# Inferring CuPt order in gallium-rich GaInP

Let alternate (111) cation planes A and B, equal in number of sites, have Ga fractions

$$p_A=x+\frac S2,\qquad p_B=x-\frac S2,\qquad S\ge 0 .$$

Here $x$ is the mean Ga fraction and $S$ is the order parameter. In fills the remaining cation sites.

**Predict:** which plane limits $S$ when $x>1/2$?

Plane A does, because it fills with Ga first. The conditions $p_A\le 1$ and $p_B\ge 0$ give

$$S\le S_{\max}=2\min(x,1-x)=1-|2x-1| .$$

Complete order, $S=1$, is therefore possible only at $x=1/2$.

## The data

The following plane-averaged readings were made for this exercise and rounded as data are. The signal is linear in the Ga fraction, with 0 for InP and 1 for GaP.

| Reading | Value | Standard uncertainty |
|---|---|---|
| $m_A$ | 0.90 | 0.01 |
| $m_B$ | 0.50 | 0.01 |

In the model, each reading takes a share $t$ of its signal from the other kind of plane:

$$m_A=(1-t)p_A+tp_B,\qquad m_B=tp_A+(1-t)p_B .$$

The assumed share is $t$ = 0.10, with an assumed standard uncertainty $\sigma_t$ = 0.01. The errors in $m_A$, $m_B$ and $t$ are independent. Find $x$ and $S$.

## Inversion

**Predict:** which combination of the readings is free of $t$?

The sum is, since $m_A+m_B=p_A+p_B=2x$. The difference is reduced by mixing: $m_A-m_B=(1-2t)S$. For $t<1/2$,

$$x=\frac{m_A+m_B}{2},\qquad S=\frac{m_A-m_B}{1-2t}.$$

The data give $x$ = 0.700 and $S$ = 0.500. The plane fractions are then $p_A$ = 0.950 and $p_B$ = 0.450, both between 0 and 1.

## Errors

**Predict:** does an error in $t$ shift both parameters?

It shifts $S$ alone, because $\partial x/\partial t=0$ and $\partial S/\partial t=2S/(1-2t)$. With $\sigma$ the common uncertainty of the readings, propagation to first order gives

$$\sigma_x^2=\frac{\sigma^2}{2},\qquad \sigma_S^2=\frac{2\sigma^2+4S^2\sigma_t^2}{(1-2t)^2}.$$

The covariance of $x$ and $S$ is zero: the two readings contribute equal terms of opposite sign, and $t$ contributes none.

Hence $\sigma_x$ = 0.007 and $\sigma_S$ = 0.022.

## How close is the limit?

The inferred $x$ lies more than five $\sigma_x$ above $1/2$, so the branch $S_{\max}=2(1-x)$ applies. Its value is 0.600. Define the distance to the limit as

$$G=2(1-x)-S=2(1-p_A).$$

**Predict:** what does $G$ count?

It is twice the In fraction left on plane A. Since $x$ and $S$ are uncorrelated,

$$\sigma_G^2=4\sigma_x^2+\sigma_S^2 .$$

The result is $G$ = 0.100 with $\sigma_G$ = 0.026. The distance exceeds two standard uncertainties, so at that level the data place the order below its composition limit. At the limit itself, plane A would be all Ga and plane B would have the Ga fraction $2x-1$ = 0.400.

The distance $G=S_{\max}-S$ depends on the assumed share $t$ through $S$ alone. The plot shows the inferred $S$ against $t$ for the fixed readings $m_A$ = 0.90 and $m_B$ = 0.50, with the limit $S_{\max}$ as a horizontal line. The inferred order rises with $t$ and meets the limit at $t$ = 0.167, above the assumed 0.10.

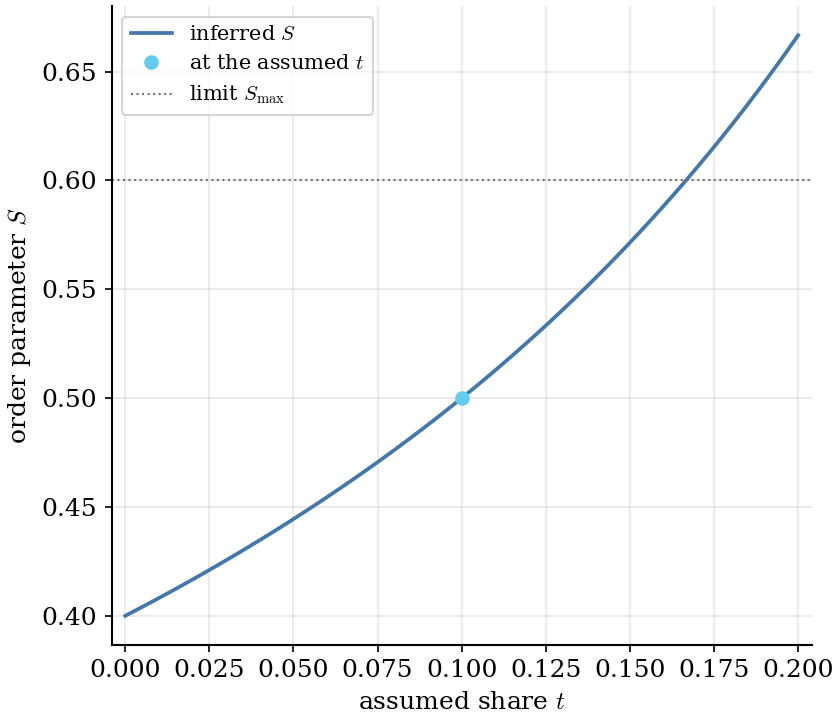

**Answer within the model:** $x$ = 0.700 ± 0.007 and $S$ = 0.500 ± 0.022, where ± denotes one standard uncertainty.